# Lateral collapse of elastomer lines: which changes help?

## The question

A model perfluoropolyether (PFPE) stamp carries parallel lines of width $b$ = 2 µm, gap $g$ = 2 µm and height $h$ = 15 µm. We assume a Young's modulus $E$ = 30 MPa, a Poisson ratio $\nu$ = 0.5 and a low surface energy $\gamma$ = 15 mJ/m². All numerical results on this page belong to this model.

Two neighbouring lines are pressed together over their upper parts and then let go. Do they stay stuck? Predict the sign and size of the effect of each change below, starting from the reference stamp each time.

- **A.** The surface energy is halved.
- **B.** The modulus is doubled.
- **C.** The gap is doubled at fixed line width.
- **D.** Width, gap and height all shrink to one quarter.
- **E.** At fixed pitch $p=b+g$, the fill fraction $f=b/p$ rises from 1/2 to 3/5.
- **F.** At fixed pitch, the fill fraction rises from 1/2 to 3/4.
- **G.** The gaps alternate between 4/5 and 6/5 of their nominal value (pitch walk).
- **H.** The height is cut to 4/5.

## Premises

The lines are identical, linearly elastic and clamped to a rigid base. They are long enough to deform in plane strain, with modulus $E'=E/(1-\nu^2)$. All energies are per unit length along the lines.

We treat each line as a slender plate with small slopes. It stores bending energy alone, with bending stiffness $D=E'b^3/12$. The pair deforms symmetrically about the middle of the gap.

Adhesion is reversible and acts where the faces touch, with no force across an open gap. Joining two faces removes two free surfaces and is assumed to leave no interfacial energy, so the work of adhesion is $W=2\gamma$. No liquid or external load acts after the lines are let go.

## The adhesion limit

Let $x$ be the distance above the base. The lines are separate for $0<x<s$ and joined for $s<x<h$. By symmetry the joined parts are straight and vertical, each displaced by $g/2$.

In the unloaded free part, the deflection $w$ obeys $w''''=0$. The conditions are $w(0)=w'(0)=0$, $w(s)=g/2$ and $w'(s)=0$, which give

$$w(x)=\frac{g}{2}\left[3\left(\frac{x}{s}\right)^2-2\left(\frac{x}{s}\right)^3\right].$$

The two lines together store the bending energy

$$U_b=2\cdot\frac{D}{2}\int_0^s (w'')^2\,dx=\frac{3Dg^2}{s^3}=\frac{E'b^3g^2}{4s^3}.$$

Measured from the upright, separate state, the total energy is

$$U(s)=\frac{E'b^3g^2}{4s^3}-W(h-s).$$

Its derivative is $dU/ds=W-G$, where

$$G(s)=-\frac{dU_b}{ds}=\frac{3E'b^3g^2}{4s^4}$$

is the elastic energy released per unit area peeled apart. The contact edge moves up when $G>W$ and down when $G<W$. Since $G$ falls as $s$ grows, the balance $G=W$ is a minimum of $U$. It defines the **equilibrium free length**

$$l=\left(\frac{3E'b^3g^2}{4W}\right)^{1/4}.$$

In terms of this length,

$$\frac{dU}{ds}=W\left[1-\left(\frac{l}{s}\right)^4\right],\qquad U(l)=W\left(\frac{4l}{3}-h\right).$$

The ratio $\eta=h/l$ therefore separates three cases.

- **Released, $\eta\le1$.** The derivative is negative for every $s<h$. The contact peels to the top, no joined area remains, and the lines spring apart.
- **Metastable, $1<\eta<4/3$.** A stuck state exists at $s=l$, but its energy lies above that of the upright lines.
- **Stuck and favoured, $\eta>4/3$.** The stuck state has lower energy than the upright lines.

Under these premises, lines can remain stuck only if their height exceeds $l$. A change helps when it lowers $\eta$.

## Predictions by reasoning

Anything that raises $G$ at fixed $s$, or lowers $W$, drives the contact edge upward and lengthens $l$. Because $G\propto s^{-4}$, the edge needs to move by just the fourth root of the factor applied.

**A and B: weaker adhesion or stiffer material.** Halving $\gamma$ halves the cost of peeling, and doubling $E$ doubles the energy that peeling releases. Both help, and by the same amount, because the material enters through $E'/W$. The free length grows by $2^{1/4}$.

**C: wider gap.** Each line must bend twice as far to meet its neighbour. This quadruples the stored energy at fixed $s$, so $l$ grows by $4^{1/4}=\sqrt2$.

**D: smaller pattern.** Scale every length by $\lambda$. At the same relative position $s/h$ of the edge, $G$ scales as $\lambda^5/\lambda^4=\lambda$, while $W$ stays fixed. Shrinking thus favours adhesion even though the aspect ratio is unchanged. We expect $l\propto\lambda^{5/4}$ and $\eta\propto\lambda^{-1/4}$.

**E and F: wider lines at fixed pitch.** Two effects compete. A wider line is stiffer, but it has less far to bend. With $b=fp$ and $g=(1-f)p$,

$$l\propto f^{3/4}(1-f)^{1/2},\qquad \frac{d\ln l}{df}=\frac{3-5f}{4f(1-f)}.$$

The free length rises up to $f=3/5$ and falls beyond it. Change E reaches this maximum and must help. Change F passes it and multiplies $b^3g^2$ by $(3/2)^3(1/2)^2=27/32$, so it does slight harm.

**G: pitch walk.** The mean gap is unchanged, but each pair responds to its own gap. The pair across the narrow gap has the shorter free length and sets the limit for the pattern. Its $l$ falls by the factor $(4/5)^{1/2}$.

**H: lower lines.** Neither $G$ nor $W$ contains the height. The free length stays the same, and $\eta$ falls in proportion to $h$.

## Calculation

The reference stamp has $E'$ = 40 MPa and $W$ = 30 mJ/m². Its free length is $l_0$ = 13.4 µm, giving $\eta_0$ = 1.12. The pair stays joined over its top 1.63 µm, in a metastable state.

Inserting each changed parameter set into the formula for $l$ gives the table. Where $l$ exceeds $h$, the balance point lies above the tops of the lines and no joined equilibrium exists.

| Change | Predicted $l/l_0$ | $l$ (µm) | Change in $l$ (%) | $\eta$ | Outcome |
|---|---|---|---|---|---|
| Reference | 1 | 13.4 | 0 | 1.12 | metastable |
| A: half $\gamma$ | $2^{1/4}$ | 15.9 | +18.9 | 0.943 | released |
| B: double $E$ | $2^{1/4}$ | 15.9 | +18.9 | 0.943 | released |
| C: double $g$ | $2^{1/2}$ | 18.9 | +41.4 | 0.793 | released |
| D: quarter scale | $4^{-5/4}$ | 2.36 | -82.3 | 1.59 | stuck and favoured |
| E: $f=3/5$ | $(6/5)^{3/4}(4/5)^{1/2}$ | 13.7 | +2.5 | 1.09 | metastable |
| F: $f=3/4$ | $(27/32)^{1/4}$ | 12.8 | -4.2 | 1.17 | metastable |
| G: narrow gap | $(4/5)^{1/2}$ | 12.0 | -10.6 | 1.25 | metastable |
| H: lower lines | 1 | 13.4 | 0 | 0.897 | released |

## How much change is enough?

Setting $\eta=1$ gives the smallest single change that releases the reference pair. Any one of the following suffices:

- Lower the height by the factor $\eta_0$, to 13.4 µm.
- Widen the gap by the factor $\eta_0^2$, to 2.52 µm.
- Raise the modulus by the factor $\eta_0^4$, to 47.5 MPa.
- Lower the surface energy by the factor $\eta_0^4$, to 9.48 mJ/m².

No choice of fill fraction releases the pair at the reference pitch and height, because the best choice, E, still leaves $\eta>1$.

The fill fraction $f$ is varied in the plot at fixed pitch $p$ = 4 µm and height $h$ = 15 µm, and $\eta$ falls only to a shallow minimum of 1.09 at $f=3/5$. Halving $\gamma$ or doubling $E$ lowers the whole curve and opens a range of fill fractions in which the lines are released. With pitch and height at quarter scale, the curve stays above $\eta=4/3$, so the stuck state is favoured at every fill fraction.

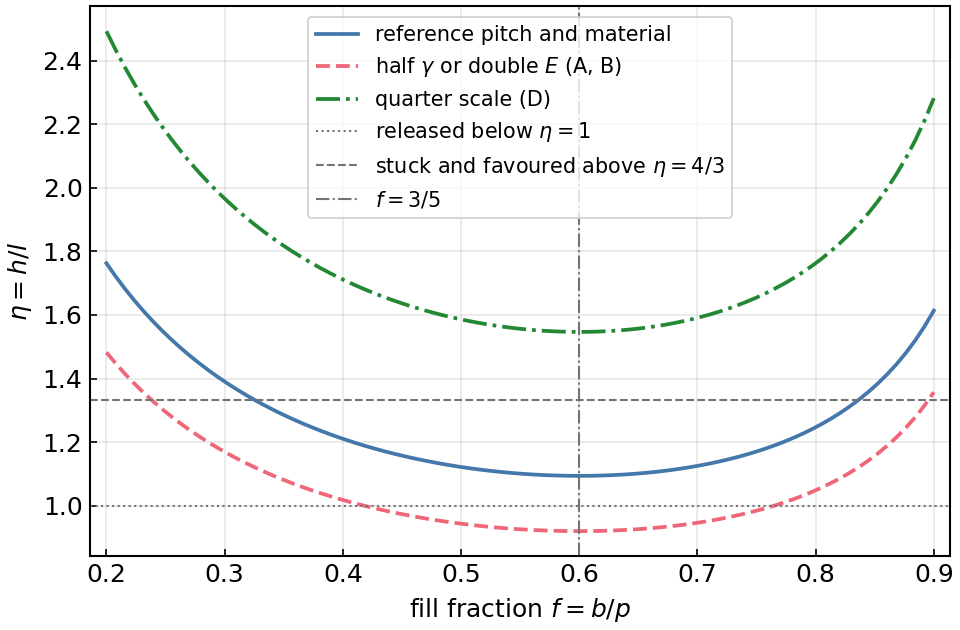

For equal lines and gaps, the largest aspect ratio that releases is

$$\frac{l}{b}=\left(\frac{3E'b}{4W}\right)^{1/4}.$$

It is 6.69 for the reference stamp and 4.73 at quarter scale. To keep the same limiting aspect ratio as the pattern shrinks, $E'/W$ must rise in inverse proportion to the line width.